\section*{Office hours: does the copper have to touch the silicon?}

\textbf{Student:} You claim that a thin enough copper via cannot drive a radial crack through heated silicon. What is assumed?

\textbf{Lecturer:} A long via of radius $a$ in an infinite silicon body, bonded, in plane strain and free of stress before heating by $\Delta T$. Both solids get the same isotropic bulk modulus $B$ and shear modulus $\mu$. Tension is positive, and displacements are counted from silicon's free expansion. With misfit strain $\varepsilon=(\alpha_{\rm Cu}-\alpha_{\rm Si})\Delta T$, the radial displacement is $Ar$ inside and $Aa^2/r$ outside. Continuity of radial stress at $r=a$ reads
\begin{equation}
-2\mu A=2\left(B+\frac{\mu}{3}\right)A-3B\varepsilon ,
\end{equation}
so the hoop stress in the silicon is
\begin{equation}
\sigma_\theta=\frac{Sa^2}{r^2},\qquad S=2\mu A=\frac{9B\mu\,\varepsilon}{3B+4\mu}.
\end{equation}

\textbf{Student:} And the crack?

\textbf{Lecturer:} It runs through the full depth, from $r=b$ to $r=b+l$, with its inner tip held at $b$. For now $b=a$. Equal constants make this a straight crack in a homogeneous plane, opened by the stress $Q/r^2$ with $Q=Sa^2$. Put $c=l/2$ and measure $x$ from the crack's midpoint. The outer tip has
\begin{equation}
K_I=\frac{Q}{\sqrt{\pi c}}\int_{-c}^{c}\sqrt{\frac{c+x}{c-x}}\,\frac{dx}{(b+c+x)^2}.
\end{equation}
Substituting $x=-c\cos\theta$ turns the integral into
\begin{equation}
\int_0^\pi\frac{c(1-\cos\theta)\,d\theta}{(b+c-c\cos\theta)^2}=\frac{\pi cb}{[b(b+l)]^{3/2}},
\end{equation}
and therefore
\begin{equation}
K_I=Q\sqrt{\frac{\pi l}{2}}\;\frac{1}{b^{1/2}(b+l)^{3/2}}.
\end{equation}
Since $d\ln K_I/dl=(b-2l)/[2l(b+l)]$, the maximum lies at $l=b/2$:
\begin{equation}
K_{\max}=\sqrt{\frac{2\pi}{27}}\;\frac{Q}{b^{3/2}}.
\end{equation}
With $b=a$ and $Q=Sa^2$ this is $S\sqrt{2\pi a/27}$. No crack of this family reaches the toughness $K_{Ic}$ if
\begin{equation}
a<a_0=\frac{27K_{Ic}^2}{2\pi S^2}.
\end{equation}

\textbf{Student:} I object to $b=a$. Put an oxide liner of thickness $t$ around the copper, and the silicon starts at $b=a+t$.

\textbf{Lecturer:} That is the assumption to drop. It entered twice: in the starting radius $b$ and in the field strength $Q$. Keep the other premises, give the liner the same $B$ and $\mu$, and let the crack stay in the silicon.

\textbf{Student:} But a larger $b$ moves the worst crack to a greater length. Doesn't that hurt?

\textbf{Lecturer:} The length $b/2$ grows, yet at fixed $Q$ the maximum falls as $b^{-3/2}$. The weaker stress wins.

\textbf{Student:} Then $Q$ isn't fixed either. The liner has its own expansion.

\textbf{Lecturer:} Right. Define
\begin{equation}
\beta=\frac{\alpha_{\rm liner}-\alpha_{\rm Si}}{\alpha_{\rm Cu}-\alpha_{\rm Si}}.
\end{equation}
The liner is a cylinder of radius $b$ with misfit $\beta\varepsilon$ minus one of radius $a$ with the same misfit. By superposition,
\begin{equation}
Q=Sq,\qquad q=a^2+\beta(2at+t^2).
\end{equation}
For $q>0$, setting $K_{\max}=K_{Ic}$ gives the new critical radius:
\begin{equation}
\frac{q^2}{(a+t)^3}=a_0 .
\end{equation}
For small $t/a$ the left side is $a+(4\beta-3)t$ to first order, hence
\begin{equation}
a_c=a_0+(3-4\beta)\,t+O(t^2/a_0).
\end{equation}

\textbf{Student:} Are smaller radii still the safe ones?

\textbf{Lecturer:} For $\beta\le0$ and $q>0$, yes. The logarithmic derivative of the left side with respect to $a$ is
\begin{equation}
\frac{a^2+4at-2\beta at+\beta t^2}{q(a+t)},
\end{equation}
and $q>0$ means $a^2+\beta t^2>-2\beta at\ge0$, so it is positive.

\textbf{Student:} Now numbers, for heating by 350 K.

\textbf{Lecturer:} Compiled expansions are 16.5 ppm/K for copper and 2.6 ppm/K for silicon (Kaye and Laby Online), held constant during heating. For the common moduli I take Voigt averages of silicon's compiled constants (Oses 2018),
\begin{equation}
B=\frac{C_{11}+2C_{12}}{3},\qquad \mu=\frac{C_{11}-C_{12}+3C_{44}}{5},
\end{equation}
which give 97.8 GPa and 68.0 GPa. Then $S$ is 515 MPa. With an assumed toughness of 1 MPa\,m$^{1/2}$, the model's unlined critical radius is 16.2 $\mu$m.

\textbf{Student:} And with a liner of 0.5 $\mu$m?

\textbf{Lecturer:} Assume that it expands by 0.5 ppm/K. Then $\beta$ is −0.151, and the first correction is 1.80 $\mu$m, or 11.1\% of $a_0$. Of this, $3t$ supplies 1.50 $\mu$m and $-4\beta t$ supplies 0.302 $\mu$m. Solving the full condition gives a shift of 1.70 $\mu$m, so the first-order term slightly overstates it.

The full condition and its first-order form are compared here as critical copper radius against liner thickness, for heating by 350 K, a liner expansion of 0.5 ppm/K and a toughness of 1 MPa\,m$^{1/2}$. Both curves rise from the unlined value $a_0$, but the full one bends below the straight line, so the overstatement grows as the liner thickens.

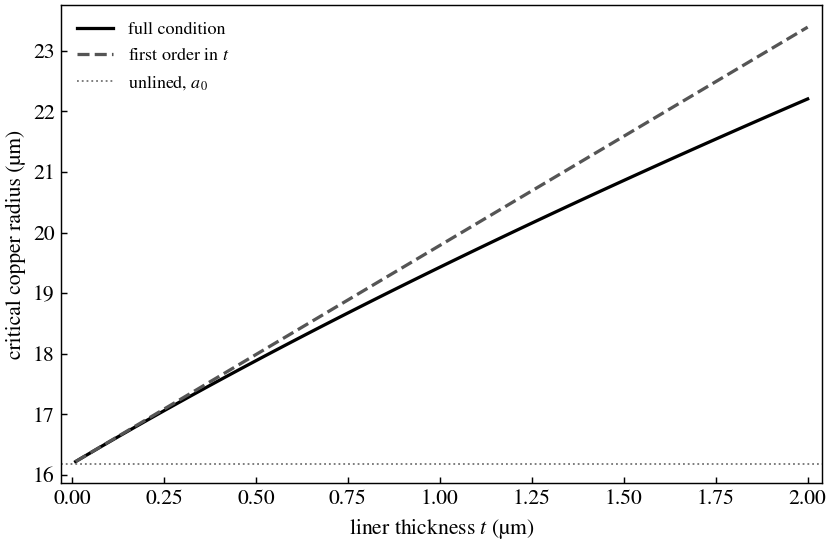

\textbf{Student:} Does that change a verdict?

\textbf{Lecturer:} Take a copper radius of 17 $\mu$m. Unlined, $K_{\max}$ is 1.02 MPa\,m$^{1/2}$, above the assumed toughness. Lined, it is 0.972 MPa\,m$^{1/2}$, below it. In this model the liner moves that via to the safe side.